\section*{Peak threshold of a photon-timing histogram at a fixed false-alarm probability}

\subsection*{1. Premises and the alarm rule}

I take a germanium-on-silicon single-photon avalanche diode (SPAD) whose detection times are sorted into $M$ time bins of equal width $\Delta t$, and I accumulate $K$ timing cycles. I want the count level above which a bin is declared to hold a return pulse, such that a histogram without any return raises an alarm with total probability $p$, where $0<p<1$. The premises are these.

\begin{itemize}
\item No return pulse and no ambient light are present. Every count is a dark count.
\item Dark counts form a Poisson process of constant, known rate $\lambda$. The model has no dead time and no afterpulsing.
\item The $M$ bins of one cycle do not overlap in time, and neither do the cycles.
\item An alarm is raised when at least one bin holds a count strictly above a common threshold $T$.
\end{itemize}

In one cycle a given bin collects a Poisson number of counts with mean $\lambda\,\Delta t$. Counts of a Poisson process in disjoint intervals are independent, and a sum of independent Poisson numbers is again Poisson with the means added. The accumulated count $N_i$ of bin $i$ is therefore Poisson with mean
\begin{equation}
b=\lambda K\,\Delta t ,
\label{eq:b}
\end{equation}
and $N_1,\dots,N_M$ are independent, because different bins use disjoint sets of intervals.

\subsection*{2. From the total probability to one bin}

Let $q_T=P(N_i>T)$. There is no alarm precisely when all $M$ counts stay at or below $T$. By independence,
\begin{equation}
P_{\rm alarm}=1-(1-q_T)^M .
\label{eq:total}
\end{equation}
I set this equal to $p$ and solve for the tail probability that each bin may have:
\begin{equation}
q=1-(1-p)^{1/M}.
\label{eq:q}
\end{equation}
The count is an integer, so $q_T$ moves in steps as $T$ varies, and a given $q$ need not be reached. For large $b$ I replace the Poisson tail by its continuous limit, which I derive next.

\subsection*{3. The Gaussian limit at large background}

I standardise the count of one bin as $X=(N-b)/\sqrt b$. The moment generating function of a Poisson number is
\begin{equation}
E\!\left[e^{vN}\right]=\sum_{n=0}^{\infty}e^{-b}\frac{(b\,e^{v})^n}{n!}=\exp\!\left[b\,(e^{v}-1)\right].
\end{equation}
I put $v=u/\sqrt b$, include the factor $e^{-u\sqrt b}$ from the subtraction of the mean, and write $s=1/\sqrt b$. Then
\begin{equation}
\ln E\!\left[e^{uX}\right]=b\left(e^{u/\sqrt b}-1\right)-u\sqrt b
=\frac{e^{us}-1-us}{s^2}\;\longrightarrow\;\frac{u^2}{2}
\qquad (s\to0),
\end{equation}
since the expansion of $e^{us}$ leaves $u^2s^2/2$ as the lowest term of the numerator. The limit is the logarithm of the moment generating function of a standard normal variable. Convergence of these functions for all $u$ near zero implies convergence in distribution. The normal distribution function is continuous, so for each fixed $z$
\begin{equation}
P\!\left(N>b+z\sqrt b\right)\longrightarrow Q(z),\qquad
Q(z)=\int_z^{\infty}\varphi(x)\,dx,\qquad
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}} .
\end{equation}

$Q$ falls strictly and continuously from 1 to 0, so one number $z$ satisfies $Q(z)=q$. With it the threshold is
\begin{equation}
\boxed{\,T=b+z\sqrt b,\qquad Q(z)=1-(1-p)^{1/M}\,}
\label{eq:T}
\end{equation}
Inserting the limit of the tail in \eqref{eq:total} gives $P_{\rm alarm}\to1-(1-q)^M=p$ when $b\to\infty$ at fixed $M$ and $p$. That is the sense in which the rule delivers the chosen probability.

The number $z$ depends on $M$ and $p$ but not on $b$. I can therefore study its growth for small $p/M$ as a property of the normal distribution, after the limit of large $b$ has been taken.

\subsection*{4. How $q$ is tied to $p/M$}

Bernoulli's inequality gives $1-p=(1-q)^M\ge1-Mq$, hence $q\ge p/M$. The inequality $\ln(1-q)\le-q$ gives $\ln(1-p)=M\ln(1-q)\le-Mq$. Together,
\begin{equation}
\frac pM\le q\le\frac{-\ln(1-p)}{M}.
\label{eq:qbounds}
\end{equation}
I define $L=\ln(1/q)$ and $c(p)=-\ln(1-p)/p$. Taking logarithms in \eqref{eq:qbounds} yields
\begin{equation}
\ln\frac Mp-\ln c(p)\;\le\;L\;\le\;\ln\frac Mp .
\label{eq:Lbounds}
\end{equation}
The series $c(p)=1+p/2+p^2/3+\dots$ has positive coefficients, so $c$ increases with $p$. If $p$ stays at or below some fixed $p_0<1$, then $\ln c(p)\le\ln c(p_0)$, and $L$ differs from $\ln(M/p)$ by a bounded amount. Under this condition
\begin{equation}
\frac{L}{\ln(M/p)}\to1\qquad\text{as}\quad p/M\to0 .
\label{eq:Lratio}
\end{equation}
It is not required that $p$ itself be small. At fixed $p$ and growing $M$, the product $Mq$ tends to $-\ln(1-p)$ instead of $p$, but this changes $L$ by a constant while $L$ grows without bound.

\subsection*{5. Two-sided bound on the normal tail}

For $x>0$ the relation $\varphi'(x)=-x\varphi(x)$ gives
\begin{equation}
\frac{d}{dx}\left[-\frac{\varphi(x)}{x}\right]=\varphi(x)\left(1+\frac1{x^2}\right).
\end{equation}
I integrate from $z>0$ to infinity, where $\varphi(x)/x$ vanishes:
\begin{equation}
\frac{\varphi(z)}{z}=\int_z^\infty\varphi(x)\left(1+\frac1{x^2}\right)dx .
\end{equation}
Inside the range of integration $0<1/x^2<1/z^2$. The right side thus lies between $Q(z)$ and $(1+1/z^2)\,Q(z)$, which rearranges to
\begin{equation}
\frac{z}{1+z^2}\,\varphi(z)<Q(z)<\frac{\varphi(z)}{z}.
\label{eq:mills}
\end{equation}
Let $r=zQ(z)/\varphi(z)$. Then $z^2/(1+z^2)<r<1$, so $r\to1$ as $z\to\infty$.

\subsection*{6. Leading growth of the excess}

With $Q(z)=q=e^{-L}$ and the definition of $r$,
\begin{equation}
L=\frac{z^2}{2}+\ln z+\frac12\ln(2\pi)-\ln r .
\label{eq:L}
\end{equation}
When $p/M\to0$ with $p\le p_0$, the upper bound in \eqref{eq:qbounds} forces $q\to0$. Since $Q$ is positive at every finite argument and decreasing, $z\to\infty$. I divide \eqref{eq:L} by $z^2/2$. The last three terms vanish in the limit, so $2L/z^2\to1$. Combined with \eqref{eq:Lratio} this gives
\begin{equation}
\boxed{\,T-b=z\sqrt b\;\sim\;\sqrt{2b\,\ln(M/p)}\,}\qquad (p/M\to0,\; p\le p_0<1),
\label{eq:lead}
\end{equation}
where the sign $\sim$ means that the ratio of the two sides tends to one.

\subsection*{7. The side on which the leading form errs}

Substituting $x=z+y$ in the tail integral, I find for $z>0$
\begin{equation}
Q(z)=e^{-z^2/2}\int_0^\infty\varphi(y)\,e^{-zy}\,dy<\frac12\,e^{-z^2/2},
\end{equation}
because $e^{-zy}<1$ for $y>0$ and half of the normal weight lies at positive $y$. Hence $L>z^2/2+\ln2$. With $L\le\ln(M/p)$ from \eqref{eq:Lbounds},
\begin{equation}
z<\sqrt{2\ln(M/p)}\qquad\text{whenever}\quad q<\tfrac12 .
\end{equation}
In the Gaussian model the leading form therefore sets the threshold too high. Its false-alarm probability lies below $p$, at the price of a larger peak needed to cross it.

The next term follows from \eqref{eq:L}. Doubling that equation gives $z^2=2L-2\ln z-\ln(2\pi)+2\ln r$. As $z^2/(2L)\to1$, I may write $2\ln z=\ln(2L)+o(1)$, where $o(1)$ tends to zero. The result is
\begin{equation}
z^2=2L-\ln(4\pi L)+o(1),\qquad L=-\ln\!\left[1-(1-p)^{1/M}\right].
\label{eq:next}
\end{equation}

\subsection*{8. Cost of more bins}

Let $q<\tfrac12$, so that $z>0$. Suppose I double the number of bins at fixed $b$ and $p$, and let $q'$ and $z'$ belong to $2M$ bins. From \eqref{eq:q}, $(1-q')^2=1-q$, so $q=q'(2-q')<2q'$, and $L$ grows by less than $\ln2$. Differentiating $\ln Q(z)=-L$ gives
\begin{equation}
\frac{dz}{dL}=\frac{Q(z)}{\varphi(z)}<\frac1z ,
\end{equation}
by \eqref{eq:mills}. Thus $z\,dz<dL$ along the way, and integration yields $(z'^2-z^2)/2<\ln2$. Since $z'+z>2z$,
\begin{equation}
(z'-z)\sqrt b<\frac{\sqrt b\,\ln2}{z}.
\label{eq:double}
\end{equation}
For $q<\tfrac12$, doubling the number of places where a false peak can arise raises the threshold by less than $\ln2/z$ background standard deviations.

\subsection*{9. Numerical illustration: a dark-count-limited histogram}

I apply the rule to a model Ge-on-Si SPAD with an assumed dark count rate of 10⁶ per second. The histogram has 512 bins of 100 ps, and I accumulate 10⁸ cycles, a total live time of 5.12 s. The chosen total false-alarm probability is 0.01. The results belong to this model and its assumed rate.

Equation \eqref{eq:b} gives a mean background of 10000 counts per bin, with standard deviation 100 counts. Equation \eqref{eq:q} allows each bin a tail probability of 1.96 × 10⁻⁵. Solving $Q(z)=q$ gives $z=$ 4.112. The excess is 411.2 counts, and the threshold is
\begin{center}
$T=$ 10411.2 counts.
\end{center}
The smallest integer count that raises an alarm is then 10412.

The leading form \eqref{eq:lead} gives an excess of 465.7 counts, which is 1.13 times the value from \eqref{eq:T}. Used as a threshold in the Gaussian model, it would lower the total false-alarm probability to 8.21 × 10⁻⁴. Equation \eqref{eq:next} without its $o(1)$ term gives $z=$ 4.094, closer to the solution than the leading form. Going to 1024 bins at the same $b$ and $p$ would raise the threshold by 15.7 counts, below the bound of 16.9 counts from \eqref{eq:double}.

The leading form stays above the solution of $Q(z)=q$ at every number of bins shown, while the form with the next term, \eqref{eq:next} without $o(1)$, runs close below it. Plotted is the excess $T-b$ against $M$, with the total false-alarm probability held at 0.01 and the mean background at 10000 counts per bin. The vertical line marks the 512 bins of this histogram.

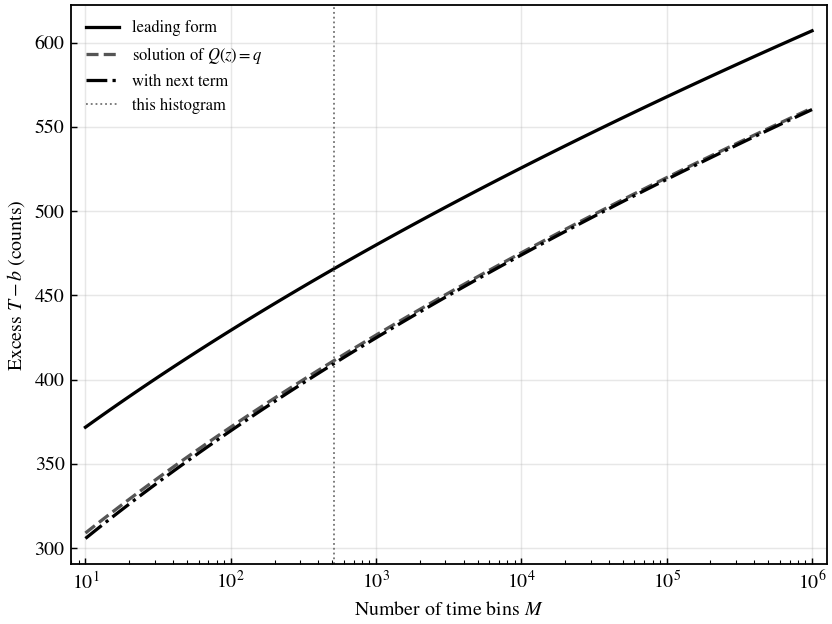

Finally I check the Gaussian step at this finite $b$. For an alarm at $k$ or more counts, the Poisson model itself gives
\begin{equation}
S_k=\sum_{n=k}^{\infty}e^{-b}\frac{b^n}{n!},\qquad
P_{\rm alarm}(k)=1-(1-S_k)^M .
\end{equation}
Differentiated with respect to $b$, the sum telescopes to $e^{-b}b^{k-1}/(k-1)!$. Since $S_k=0$ at $b=0$ for $k\ge1$, integration from $0$ to $b$ and the substitution $t=b-y\sqrt b$ for the integration variable $t$ give
\begin{equation}
S_k=\int_0^b\frac{t^{k-1}e^{-t}}{(k-1)!}\,dt
=\frac{e^{-b}\,b^{k}}{k!}\,\frac{k}{\sqrt b}\int_0^{\sqrt b}g(y)\,dy,\qquad
g(y)=\left(1-\frac{y}{\sqrt b}\right)^{k-1}e^{y\sqrt b}.
\end{equation}
For $k-1>b$ the function $g$ decreases with $y$, so the part of the integral beyond $y=Y$ is no larger than $(\sqrt b-Y)\,g(Y)$. I integrate numerically up to $Y=$ 12 at $k=$ 10412, where the part left out contributes less than a millionth of $S_k$. The higher levels follow from $S_{k+1}=S_k-e^{-b}b^k/k!$.

At $k=$ 10412 the total false-alarm probability comes out as 0.0110, above the chosen 0.01. At $k=$ 10414 it is 0.0101, still above, and at $k=$ 10415 it is 0.00971, below. Since $S_k$ decreases with $k$, the last of these is the smallest integer alarm level that meets the requirement in the Poisson model. The Gaussian rule places the alarm level three counts lower, a shift of 0.0300 background standard deviations.